A WRONG ATTEMPT: THE SECOND-ORDER PROJECTOR AS KET TIMES BRA

Comments 1 to 3 lead to a false result. The false equations carry the mark "wrong".

1. Beside the symbols. Let H(g) = H₀ + gV, with H₀ and V finite Hermitian matrices and g real. E₀ is an eigenvalue of H₀, P₀ the orthogonal projector on its eigenspace, and Q = 1 − P₀. The reduced resolvent is

S = Q/(H₀ − E₀) = Σₘ |m⟩⟨m|/(Eₘ − E₀),

summed over orthonormal eigenvectors of H₀ with Eₘ ≠ E₀. Hence SP₀ = P₀S = 0 and S(H₀ − E₀) = Q. We seek the projector P(g) = P₀ + gP₁ + g²P₂ + … on the eigenvectors of H(g) whose eigenvalues tend to E₀ as g → 0.

2. Beside the perturbed ket. Take a nondegenerate level, P₀ = |0⟩⟨0|. Expand its eigenvector as |ψ⟩ = |0⟩ + g|ψ₁⟩ + g²|ψ₂⟩ + … with ⟨0|ψ⟩ = 1, and its energy as E₀ + gε₁ + g²ε₂ + …. The eigenvalue equation gives

(H₀ − E₀)|ψ₁⟩ = (ε₁ − V)|0⟩,
(H₀ − E₀)|ψ₂⟩ = (ε₁ − V)|ψ₁⟩ + ε₂|0⟩.

Projecting the first line on ⟨0| gives ε₁ = ⟨0|V|0⟩, and applying S to both gives

|ψ₁⟩ = −SV|0⟩,  |ψ₂⟩ = SVSV|0⟩ − ε₁S²V|0⟩.  (1)

Now put

P(g) = |ψ⟩⟨ψ|.  (2, wrong)

Collecting powers of g, with ε₁P₀ = P₀VP₀, yields

P₁ = −SVP₀ − P₀VS,  (3)

P̃₂ = SVSVP₀ + SVP₀VS + P₀VSVS − S²VP₀VP₀ − P₀VP₀VS².  (4, wrong as a value of P₂)

A tilde marks the quantities that rest on (4).

3. Beside the molecule. Assume the Hückel model of naphthalene: one orthonormal p orbital per carbon, a common Coulomb integral α as the zero of energy, and a resonance integral β < 0 between bonded carbons, with |β| as the unit of energy. The bonds are the ring 1–2–3–4–4a–5–6–7–8–8a–1 and the bridge 4a–8a. H₀ has the entry −1 for each bonded pair and 0 elsewhere. Its eigenvalues are five nondegenerate negative levels,

E₁, …, E₅ = −(√13 + 1)/2, −(√5 + 1)/2, −(√13 − 1)/2, −1, −(√5 − 1)/2,

and their opposites, across a gap Δ = −2E₅.

The perturbation changes the Coulomb integral of carbon 1 to α + gβ. Thus V has −1 in the diagonal place of carbon 1 and zeros elsewhere, and its operator norm is ‖V‖ = 1. We take an assumed g = 0.25; all numbers below belong to this model.

By Weyl's inequality no eigenvalue moves by more than |g|‖V‖, so five levels stay negative for |g| < Δ/2 = 0.618. Ten electrons fill them. The density matrix D(g) is twice the projector on these levels, and its diagonal element qᵣ is the π population of carbon r. Its Taylor coefficients are Dₙ = 2ΣᵢPₙ[i], where [i] means that level i plays the part of E₀ (comment 13 justifies the sum). With (3) and (4), the matrix D̃ = D₀ + gD₁ + g²D̃₂ gives

q̃₁ = 1.1189,  q̃₅ = 1.0024.  (wrong)

Every population is 1 at g = 0, so the attempt claims that carbon 5, in the other ring, gains electrons.

THE SYMPTOM

4. Count the electrons. The ten populations of D̃ add up to 10.0617 instead of 10. To locate the surplus, take the trace of (4). Four terms have S at one end and P₀ at the other, and vanish by cyclic permutation. The remaining one gives

Tr P̃₂ = Tr X,  X = P₀VS²VP₀ = (SVP₀)†(SVP₀).  (5)

This trace is positive unless QVP₀ = 0. Each level that V couples to another therefore adds to the surplus, and the levels cannot compensate one another.

5. Square the matrix. A projector obeys P² = P, which at second order reads

P₀P₂ + P₂P₀ + P₁² = P₂,  with P₁² = X + SVP₀VS.

Multiplying by P₀ on both sides leaves

P₀P₂P₀ = −X.  (6)

Every term of (4) has an S at one end at least, so P₀P̃₂P₀ = 0. The attempt violates (6).

6. Reverse the perturbation. Let Γ be diagonal, with +1 and −1 alternating round the ring. Each bond, the bridge included, joins opposite signs, so ΓH(g)Γ = −H(−g). Thus Γ maps the occupied space of H(g) on the empty space of H(−g), and ΓD(g)Γ = 2 − D(−g). The diagonal elements give

qᵣ(g) + qᵣ(−g) = 2.

No population can contain a term in g². The attempt has one, with coefficient 0.132 at carbon 1.

THE FAULTY LINE

7. Beside equation (2). Ket times bra is a projector when the ket has unit length. The condition ⟨0|ψ⟩ = 1 fixes a different length:

⟨ψ|ψ⟩ = 1 + g²N + O(g³),  N = ⟨ψ₁|ψ₁⟩ = ⟨0|VS²V|0⟩.

Line (2) must read P(g) = |ψ⟩⟨ψ|/⟨ψ|ψ⟩. The denominator has no first-order term, so (3) stands. At second order it contributes −NP₀ = −X, so that

P₂ = P̃₂ − P₀VS²VP₀.  (7)

8. Beside the commutator. The condition [H, P] = 0 requires [H₀, P₂] + [V, P₁] = 0. Since H₀X = XH₀ = E₀X, the matrix X commutes with H₀, and P̃₂ satisfies this condition just as P₂ does. Both are also Hermitian. Neither check can detect the omission; the block P₀P₂P₀ is fixed by idempotency, through (6).

THE MENDED DERIVATION

9. Beside the contour. Let E₀ now have any degeneracy d, and let δ be its distance from the nearest other eigenvalue of H₀. Define G(z) = (z − H(g))⁻¹ and G₀(z) = (z − H₀)⁻¹. By the spectral theorem G has a simple pole at each eigenvalue, with the eigenprojector as residue. For the counterclockwise circle C of radius δ/2 about E₀,

P(g) = (1/2πi) ∮ G(z) dz,  (8)

provided that

|g|‖V‖ < δ/2.  (9)

Under (9), Weyl's inequality keeps the d eigenvalues that start at E₀ inside C and all others outside. The integral is a sum of mutually orthogonal projectors, so it is idempotent and has trace d without any normalisation step.

On C we have ‖G₀‖ = 2/δ. Condition (9) therefore also makes the geometric series

G = G₀ + gG₀VG₀ + g²G₀VG₀VG₀ + …

converge uniformly there, and it may be integrated term by term.

10. Beside the minus sign of the zeroth factor. Put w = z − E₀. The level itself contributes P₀/w to G₀. For |w| < δ every other eigenvector contributes the factor

1/(w − (Eₘ − E₀)) = −Σ wᵏ⁻¹/(Eₘ − E₀)ᵏ,  k = 1, 2, ….

Both kinds of term fit into one Laurent series,

G₀ = −Σ wᵏ⁻¹S(k),  k = 0, 1, 2, …,  (10)

if we define S(0) = −P₀ and S(k) = Sᵏ for k ≥ 1. The minus sign in S(0) cancels the overall sign of (10) and restores the pole +P₀/w.

11. Beside the sum over indices. The term of order gⁿ contains n + 1 factors G₀. Inserting (10) gives the sign (−1)ⁿ⁺¹ and a power of w with exponent k₁ + … + kₙ₊₁ − (n + 1). The integral (8) selects the exponent −1. The result is Kato's series,

Pₙ = (−1)ⁿ⁺¹ Σ S(k₁) V S(k₂) V … V S(kₙ₊₁),  (11)

summed over all nonnegative integers with k₁ + … + kₙ₊₁ = n.

For n = 1 the pairs (1,0) and (0,1) reproduce (3). For n = 2 there are six triples. The triples (1,1,0), (1,0,1) and (0,1,1) contain one S(0) each and end with a plus sign. The triples (2,0,0), (0,0,2) and (0,2,0) contain two and end with a minus sign. In that order,

P₂ = SVSVP₀ + SVP₀VS + P₀VSVS − S²VP₀VP₀ − P₀VP₀VS² − P₀VS²VP₀.  (12)

The attempt lost the triple (0,2,0). With it, (12) agrees with (7), satisfies (6) and has zero trace.

12. Beside the word "degenerate". Steps (8) to (11) never divide by an energy difference within the level and choose no basis in it. They hold whether or not P₀VP₀ is diagonal, and P(g) projects on the whole group of d eigenvectors into which the level develops. For d > 1, P₀VP₀ and X act as d × d matrices on the level, so the order of the factors in (12) must be kept.

13. Beside the sum over occupied levels. Equation (11) concerns one unperturbed energy, whereas naphthalene has five occupied ones, each with its own S. Condition (9) covers all five for |g| < 0.151, which excludes the chosen g.

Take instead one rectangular contour round all five, with its right side on the imaginary axis and its other sides at least Δ/2 from every level. On it ‖G₀‖ ≤ 2/Δ, so the series for D(g) converges for |g| < Δ/2, which includes the chosen g. Each term G₀(VG₀)ⁿ has its poles at the unperturbed levels. By the residue theorem its integral is the sum of the five integrals round the separate levels, and this proves Dₙ = 2ΣᵢPₙ[i].

THE SIZE OF THE ERROR

14. Beside the omitted terms. Summing (7) over the occupied orbitals |i⟩ gives

D̃₂ − D₂ = 2Σᵢ Nᵢ|i⟩⟨i|,  Nᵢ = Σₘ |⟨m|V|i⟩|²/(Eₘ − Eᵢ)²,  (13)

where m runs over the nine other orbitals. Each numerator is the product of the weights (squared coefficients) of the two orbitals on carbon 1. Let Oᵢ be the part of Nᵢ in which m is occupied.

Level | Energy | Weight on carbon 1 | Nᵢ | Oᵢ
1 | -2.303 | 0.0903 | 0.0373 | 0.0335
2 | -1.618 | 0.0691 | 0.1415 | 0.1368
3 | -1.303 | 0.1597 | 0.2010 | 0.1870
4 | −1 | 0 | 0 | 0
5 | -0.618 | 0.1809 | 0.1135 | 0.0799

Orbital 4 has a node at carbon 1, so V annihilates it. The sum ΣNᵢ = 0.493 gives a surplus of 2g²ΣNᵢ = 0.0617 electrons, the amount found in comment 4.

15. Beside the occupied–occupied denominators. The terms SVP₀VS of the other occupied levels add 2g²Oᵢ to the occupation ⟨i|D|i⟩. The term −X of level i removes 2g²Nᵢ. Through second order,

⟨i|D|i⟩ = 2 − 2g²(Nᵢ − Oᵢ),  whereas  ⟨i|D̃|i⟩ = 2 + 2g²Oᵢ.

In the mended result the mixing among filled orbitals cancels, leaving the loss to empty orbitals. The slip destroys this cancellation, and the uncancelled part makes up 89 percent of the surplus. Orbital 3 receives 2.0234 electrons, above the Pauli limit of 2, in place of 1.9983.

16. Beside the populations. The unexpanded density matrix is D(g) = 1 − sgn H(g), where sgn replaces each eigenvalue by its sign. At g = 0.25 it compares with the two second-order sums as follows.

Quantity | Wrong | Mended | Unexpanded
Electron number | 10.0617 | 10.0000 | 10.0000
q₁ | 1.1189 | 1.1107 | 1.1100
q₂ | 0.9518 | 0.9466 | 0.9470
q₅ | 1.0024 | 0.9942 | 0.9942
Bond order (element 1,2 of D) | 0.7255 | 0.7199 | 0.7199

At carbon 1 the error is 0.0089 with the slip and 6.8 × 10⁻⁴ without it. By comment 6 the mended populations equal the first-order ones, so adding the faulty second order makes q₁ worse than stopping at first order. At carbon 5 the slip reverses the sign of the response: this carbon loses electrons.

From which g onward does the attempt give the wrong sign? The plot shows both second-order sums for q₅ against g, with only carbon 1 perturbed, and the unexpanded values at g = ±0.25, which comment 6 relates to each other. The mended sum is a straight line that agrees with both points, whereas the spurious g² term bends the wrong sum into a parabola that rises above 1 again for g > 0.18.

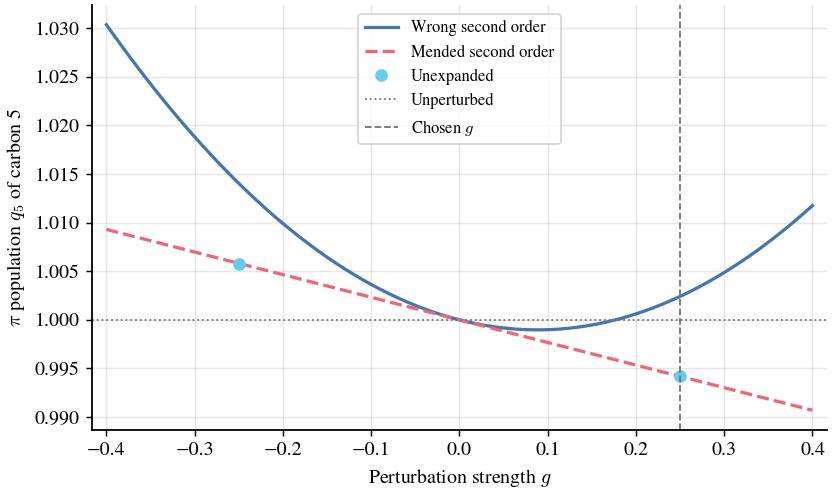

17. Beside the energy. The π energy W = Tr(DH) has the second-order coefficient

W₂ = Tr(D₂H₀) + Tr(D₁V) = −0.221.

The Hellmann–Feynman theorem, dW/dg = Tr(DV), gives the same value as W₂ = ½Tr(D₁V). By (13) the slip adds 2ΣEᵢNᵢ and yields W̃₂ = −1.52, which is 6.8 times the correct coefficient. Through second order the energy then changes by -0.3447 instead of -0.2638, while the unexpanded change is -0.2638. The wrong energy lies below the ground-state energy of the ten electrons.

It also depends on the arbitrary zero of energy. Adding a constant c to H₀ changes W̃₂ by 2cΣNᵢ, whereas W₂ is unchanged because Tr D₂ = 0.

18. Beside a rescaling of the trace. Multiplying D̃ by 10/Tr D̃ restores the electron number but leaves the second-order error

2g²Σᵢ(Nᵢ − ν)|i⟩⟨i|,  ν = (ΣNᵢ)/5 = 0.0987.

This does not vanish, because the Nᵢ differ. Orbital 4 remains an occupied eigenvector of H(g) and must hold 2 electrons, yet the rescaling leaves it 1.9877. Idempotency requires each level to lose its own term P₀VS²VP₀.